Student: The claim is that a slow neutron inside a solid moves in a constant potential, fixed by one length per nucleus. If each nucleus is a deep, narrow well, I don't see why a constant should do. What are the premises?

Lecturer: We begin with one collision. A nonrelativistic particle of mass m meets a scatterer of mass M. Their interaction V(r) is real, central, independent of spin, and zero beyond a range R. Once the centre of mass is separated, the relative motion has the reduced mass μ = mM/(m + M) and a wave number q, and it obeys

(∇² + q²)ψ = (2μ/ħ²)Vψ.  (1)

The time factor is exp(−iEt/ħ), and the scattering amplitude f is defined by the form of the wave at large distance,

ψ → exp(iq·r) + f exp(iqr)/r.

Positions and wave vectors are vectors in dot products, inside modulus bars and as arguments of ψ or of the delta function; elsewhere the same letters mean their lengths. I write k for the particle's wave number in the laboratory. For a scatterer at rest the relative velocity is the particle's velocity, so q = μk/m, which is less than k. The particle is slow in the sense that kR ≪ 1.

Student: That still leaves a phase shift for every partial wave. Where does a single length come from?

Lecturer: Assume that there is no resonance at zero energy. For a potential of finite range, Wigner's threshold law then says that the phase shift of angular momentum l vanishes as q^(2l+1). Its contribution to f carries a further factor 1/q and so goes as q^(2l). As q → 0 the s wave survives. Calling its phase shift η, we have

f = [exp(2iη) − 1]/(2iq) = 1/(q cot η − iq).  (2)

At zero energy and outside the range, the radial function u = rψ obeys u″ = 0. It is therefore a straight line, u ∝ 1 − r/a, and its intercept a defines the scattering length. With this sign convention a hard sphere has a = R. At small q the outer solution is proportional to sin(qr + η)/sin η, which for qr ≪ 1 is 1 + rq cot η. Comparing the two forms gives q cot η → −1/a, and (2) becomes

f → −a as q → 0.  (3)

We take the energy low enough for f to be replaced by this limit. Because of the term −iq in (2), that requires q|a| ≪ 1.

Student: And how does a delta function reproduce that?

Lecturer: First turn (1) into an integral equation. The function exp(iqr)/r solves the free equation away from the origin, and the flux of its gradient through a small sphere about the origin tends to −4π. Hence

(∇² + q²)[exp(iqr)/r] = −4πδ(r),  (4)

where δ is the three-dimensional delta function. The solution of (1) with an outgoing scattered wave therefore satisfies

ψ(r) = exp(iq·r) − [μ/(2πħ²)] ∫ [exp(iq|r − r′|)/|r − r′|] V(r′)ψ(r′) d³r′.

Far away, q|r − r′| tends to qr − q′·r′, where q′ has length q and points toward the observer. The coefficient of exp(iqr)/r is f. The first Born approximation replaces ψ under the integral by the incident wave, which gives

f_B = −[μ/(2πħ²)] ∫ exp[−i(q′ − q)·r] V(r) d³r.  (5)

Now put gδ(r) in place of V. The integral equals g at every angle and energy, so f_B = −μg/(2πħ²). This agrees with (3) if we choose

V_F(r) = gδ(r),  g = 2πħ²a/μ.  (6)

That is the Fermi pseudopotential. In first Born order it gives f = −a.

Student: I object. The Born approximation leaves the wave undistorted inside the potential, and a deep well distorts it strongly. How can the answer be right?

Lecturer: We did not apply (5) to the true potential. The length a comes from solving (1) in full, and g is then chosen to reproduce it. To see the difference, take a square well of depth V₀ and radius R, and put x = R√(2μV₀)/ħ. At zero energy the inner solution is u = sin(xr/R). At r = R its ratio u/u′ is (R/x) tan x, while the outer straight line has u/u′ = R − a. Equating them gives

a = R[1 − (tan x)/x].

Formula (5) applied to the well itself, with volume integral −4πR³V₀/3, would instead give the length −Rx²/3. Since tan x = x + x³/3 + …, the two agree for x ≪ 1. At x = π, however, the true value is a = R and the Born value is −π²R/3. The signs are opposite. So g is not in general the volume integral of V, and an attractive well can have a repulsive pseudopotential.

Student: Then try second order with your delta function. The first-order scattered wave goes as 1/r, and I must evaluate it at r = 0. It diverges.

Lecturer: It does, so (6) is defined for use in first order. To go further, replace it by the operator

V_F ψ = gδ(r) ∂(rψ)/∂r.  (7)

If ψ is regular at the origin, ∂(rψ)/∂r equals ψ(0) there, so first order is unchanged. A term proportional to 1/r becomes a constant when multiplied by r, and the derivative removes it. Try ψ = exp(iq·r) + f exp(iqr)/r at all r. At the origin, ∂(rψ)/∂r = 1 + iqf. By (4) the left side of (1) is −4πfδ(r), and by (7) the right side is 4πa(1 + iqf)δ(r). Thus f = −a(1 + iqf), or

f = −a/(1 + iqa).  (8)

This is finite, and it is (2) with q cot η = −1/a. It obeys the optical theorem for an s wave, Im f = q|f|², since both sides equal qa²/(1 + q²a²). Its relative difference from the first-order result is

|f + a|/|a| = q|a|/√(1 + q²a²) ≤ q|a|,

which is small by a premise we have already made.

Student: You fitted g to a scattering amplitude. An energy shift is a different quantity. Why should the same g give that too?

Lecturer: We can calculate a shift with and without the pseudopotential. Confine the relative motion to a hard sphere of radius L, much larger than R and |a|. Outside the range u ∝ sin(qr + η), and q cot η = −1/a gives η = −qa to first order, apart from a multiple of π. The condition u(L) = 0 puts the lowest level of positive energy at q = π/(L − a). Without the interaction that level has q = π/L. To first order in a/L the shift is

ΔE = [π²ħ²/(2μ)] [1/(L − a)² − 1/L²] = π²ħ²a/(μL³).

No delta function entered, and the well could have any depth consistent with our premises. Now use (6). The normalised free state is ψ₀ = sin(πr/L)/[r√(2πL)], so |ψ₀(0)|² = π/(2L³). First-order perturbation theory gives

ΔE = g|ψ₀(0)|² = (2πħ²a/μ) π/(2L³) = π²ħ²a/(μL³).

The two results agree.

Student: All right for one scatterer. What do you assume about a medium?

Lecturer: It consists of identical scatterers at positions rⱼ, with uniform mean number density n. They are bound in a body at rest, and we follow the part of the wave that leaves the state of that body unchanged. We assume that the binding forces do not alter the short-range collision, so each pair keeps the coupling g, and that the ranges do not overlap. The particle then sees

H′ = g Σⱼ δ(r − rⱼ).

Take a plane wave normalised in a volume Ω that contains nΩ scatterers. Its probability density is 1/Ω everywhere. Each scatterer contributes g/Ω to the expectation value of H′, wherever it sits, so the mean energy shift is

U = gn = 2πħ²an/μ.  (9)

It is positive for a > 0 and negative for a < 0.

Student: But a bound scatterer cannot recoil freely. Why is the reduced mass still there?

Lecturer: It belongs to g, which was fixed by the free collision. If the scatterer is held at a point, the particle obeys (1) with m in place of μ and k in place of q. Formula (5) then gives the amplitude −mg/(2πħ²). We call this −b, so that the bound scattering length is

b = (m/μ)a = (1 + m/M)a.  (10)

Since a/μ = b/m, the shift has two equivalent forms,

U = 2πħ²an/μ = 2πħ²bn/m.  (11)

The free length goes with the reduced mass, and the bound length with the particle's own mass. Also q|a| = (μ/m)²k|b|, which is less than k|b|. For bound scatterers we require k|b| ≪ 1, and our earlier condition q|a| ≪ 1 then follows.

Now let the particle enter from vacuum with energy E = ħ²k²/(2m), and let K be its wave number inside. Conservation of energy gives

ħ²K²/(2m) + U = ħ²k²/(2m).

Define the refractive index as N = K/k. Dividing by E gives

N² = 1 − U/E = 1 − 4πnb/k².  (12)

Student: I would have written 1 − 4πna/k².

Lecturer: That is the limit M/m → ∞, in which μ = m and a = b. For finite M, with k the laboratory wave number, the length in (12) is b.

Student: I have a more serious doubt. You replaced a set of spikes by their average, and an expectation value need not be an eigenvalue. Besides, (12) lets U be as large as E, and there I don't trust first-order perturbation theory.

Lecturer: Then let us add up the scattered waves. Hold the scatterers fixed and send in exp(ikz). Let ψⱼ be the wave arriving at scatterer j, made up of the incident wave and the waves from all the other scatterers. Scatterer j answers with an outgoing wave of amplitude −bψⱼ, so

ψ(r) = exp(ikz) − b Σⱼ ψⱼ exp(ik|r − rⱼ|)/|r − rⱼ|.

Average over the positions, and call the mean wave Ψ. We need one more premise, the mean-field premise: the average of ψⱼ, taken with rⱼ held fixed, equals Ψ(rⱼ). The sum then becomes n times an integral over the medium,

Ψ(r) = exp(ikz) − nb ∫ [exp(ik|r − r′|)/|r − r′|] Ψ(r′) d³r′.  (13)

Apply ∇² + k² to both sides. The incident wave drops out, and (4) turns the kernel into −4πδ(r − r′). Inside the medium we are left with

(∇² + k²)Ψ = 4πnbΨ.  (14)

This is the Schrödinger equation with the constant potential U, because 2mU/ħ² = 4πnb by (11). A plane wave solves it if K² = k² − 4πnb, which is (12) again. The unknown Ψ stands under the integral in (13), so repeated scattering is included, and we made no expansion in U/E.

Student: Your integral smears the neighbours right up to the scatterer, and that is where the kernel is largest. What if there is no neighbour so close?

Lecturer: We can bound that part of the integral. Take a sphere about the scatterer with radius d = n^(−1/3), the mean spacing. The modulus of the kernel is 1/s at distance s, so the contribution of this sphere to (13) is at most the largest |Ψ| in it, multiplied by

ε = n|b| ∫ (1/s) 4πs² ds = 2πn|b|d² = 2π|b|n^(1/3),  (15)

where s runs from 0 to d. Leaving out the whole sphere would change the arriving wave by no more than that fraction. We call the medium dilute when ε ≪ 1. This compares the spacing with the scattering length, and it allows the wavelength to span many scatterers.

Student: Something is still odd. The incident wave exp(ikz) stands in (13) at every depth, yet you say that the wave inside has wave number K. Where has the incident wave gone?

Lecturer: The scattered waves cancel it. Let the medium fill z > 0, so that Ψ depends on z alone. To define the integrals, give k a small positive imaginary part, which is sent to zero at the end, and choose the root K with positive imaginary part. Integrate first over the plane at depth z′. With ρ the distance along that plane and s² = ρ² + (z − z′)², we have ρ dρ = s ds. The plane then contributes 2π ∫ exp(iks) ds, taken from |z − z′| to infinity, which is (2πi/k) exp(ik|z − z′|). Equation (13) becomes

Ψ(z) = exp(ikz) − (2πinb/k) ∫ exp(ik|z − z′|) Ψ(z′) dz′,  (16)

with z′ running from 0 to infinity. Try Ψ = t exp(iKz) inside, and split the integral at z′ = z. Apart from the factor t, the part with z′ < z gives [exp(iKz) − exp(ikz)]/[i(K − k)], and the part with z′ > z gives −exp(iKz)/[i(K + k)]. Therefore

t exp(iKz) = exp(ikz) − (2πnbt/k) [2k exp(iKz)/(K² − k²) − exp(ikz)/(K − k)].

The terms in exp(iKz) balance if K² = k² − 4πnb. The terms in exp(ikz) cancel if t = k(k − K)/(2πnb). Using 4πnb = k² − K², that condition reads

t = 2k/(k + K).

For z < 0 the integral in (16) is it exp(−ikz)/(k + K), so there is a reflected wave of amplitude

A = 2πnbt/[k(k + K)] = (k − K)/(k + K).  (17)

These are the transmission and reflection amplitudes of a potential step of height U, since they satisfy its matching conditions 1 + A = t and k(1 − A) = Kt.

Student: You averaged over positions, but a crystal has them on a lattice. Shouldn't Bragg reflection spoil this?

Lecturer: We must add a condition that excludes it. For a lattice, H′ is a Fourier series over the reciprocal lattice vectors G, with coefficients

U_G = (g/Ω) Σⱼ exp(−iG·rⱼ).

The term with G = 0 is U. Each term in the sum has modulus one, so |U_G| ≤ |U|. A plane wave with real wave vector K is coupled to the waves K + G, and first-order perturbation theory gives them the amplitudes

c_G = (2m/ħ²)U_G/(K² − |K + G|²).

Let G₁ be the length of the shortest nonzero reciprocal lattice vector, and suppose that K < G₁/2. Then

(|K + G|² − K²)/2 = G²/2 + K·G ≥ G(G/2 − K) ≥ G₁(G₁/2 − K) > 0.

None of the coupled waves is degenerate with the original one, so there is no Bragg reflection for any direction of K, and U is the first-order shift of a nondegenerate problem. Each admixed amplitude obeys

|c_G| ≤ χ = 2πn|b|/[G₁(G₁/2 − K)].  (18)

For a crystal we require K < G₁/2 and χ ≪ 1.

Student: So the result is (11) and (12), for identical bound scatterers with a real, spin-independent interaction and the amplitude at its threshold value. It rests on kR ≪ 1, k|b| ≪ 1 and ε ≪ 1, together with the mean-field premise or, for a crystal, those last two conditions. What follows from it?

Lecturer: Two things. First, let the beam meet the surface at a glancing angle θ, measured from the surface. Equation (14) is unchanged by translations along the surface, so the parallel part of the wave vector is conserved. The normal part inside obeys

K_z² = k² sin²θ − 4πnb,

and (17) holds with k sin θ and K_z in place of k and K. If b > 0 and θ is small enough, K_z is imaginary. The numerator and denominator of A are then complex conjugates, so |A| = 1 and the reflection is total. With the vacuum wavelength λ = 2π/k, this happens below the critical angle given by

sin θ_c = √(U/E) = λ√(nb/π).  (19)

For E < U, that is, for speeds below v_c = √(2U/m), reflection is total at every angle.

Second, for E > U, one passage at normal incidence through a slab of thickness D changes the phase, relative to the same path in vacuum, by

Δφ = (K − k)D = −4πnbD/(K + k) = −2nbλD/(1 + N).  (20)

When N is close to 1, this reduces to −nbλD.

Student: Then put in numbers for neutrons in silicon. I want to see that a solid can count as dilute.

Lecturer: Take as given b = 4.15 fm, M = 28 amu, λ = 1 nm and D = 10 μm, with m the neutron mass. Model the solid as a diamond lattice with an assumed density n = 5.0 × 10²² cm⁻³ and an assumed range R = 5 fm. The results that depend on these assumptions belong to the model.

The wave number is k = 6.28 nm⁻¹, and the energy is E = 0.818 meV. The small parameters are kR = 3.1 × 10⁻⁵, kb = 2.6 × 10⁻⁵ and ε = 9.6 × 10⁻⁵. The diamond lattice has eight sites in a cube of edge ℓ, so ℓ = (8/n)^(1/3) = 0.543 nm. Its shortest reciprocal lattice vector has length G₁ = 2π√3/ℓ = 20.0 nm⁻¹. This gives K/G₁ = 0.31, which is below one half, and χ = 1.7 × 10⁻⁵. All four small parameters are below one thousandth, so the model meets the conditions on slowness, diluteness and Bragg reflection.

Student: And what does the neutron feel?

Lecturer: By (10) the free scattering length is a = 4.01 fm. Either form of (11) gives the repulsive mean potential

U = 5.40 × 10⁻⁸ eV.

Equation (12) gives

1 − N² = 6.60 × 10⁻⁵,  1 − N = 3.30 × 10⁻⁵.

Using a in place of b in (12) would have made 1 − N² too small by 3.5 percent. By (19), the model reflects these neutrons totally at glancing angles below θ_c = 0.466°, and it reflects neutrons slower than v_c = 3.22 m/s at every angle. By (20), one passage through the slab changes the phase by Δφ = −2.08 rad.

Compare the full reflectivity |A|², from (17) with k sin θ and K_z, with its lowest order in U, [U/(4E sin²θ)]², both plotted against the glancing angle for a half-space of our model silicon at λ = 1 nm. The full result stays at one up to θ_c = 0.466°, then falls steeply and approaches the lowest-order curve at larger angles. That curve gives only 1/16 at θ_c and exceeds one at the smallest angles, so total reflection needs the repeated scattering included in (13).

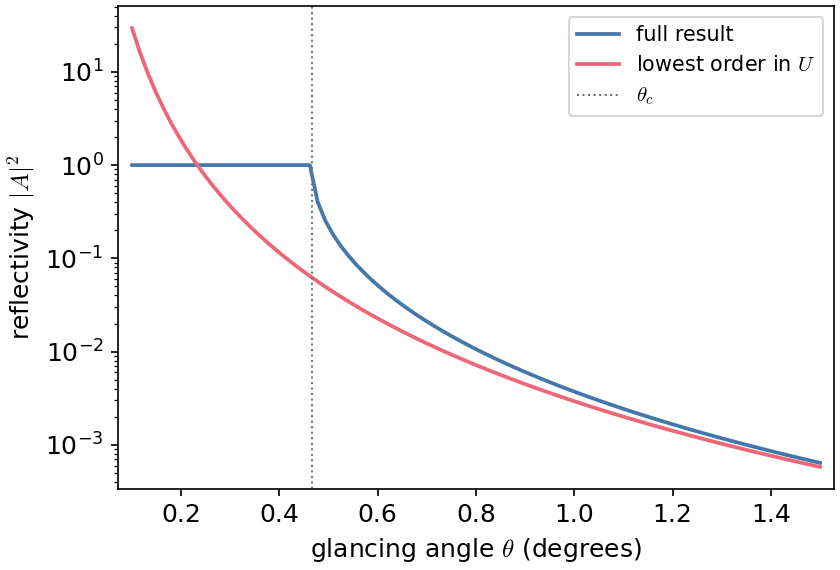

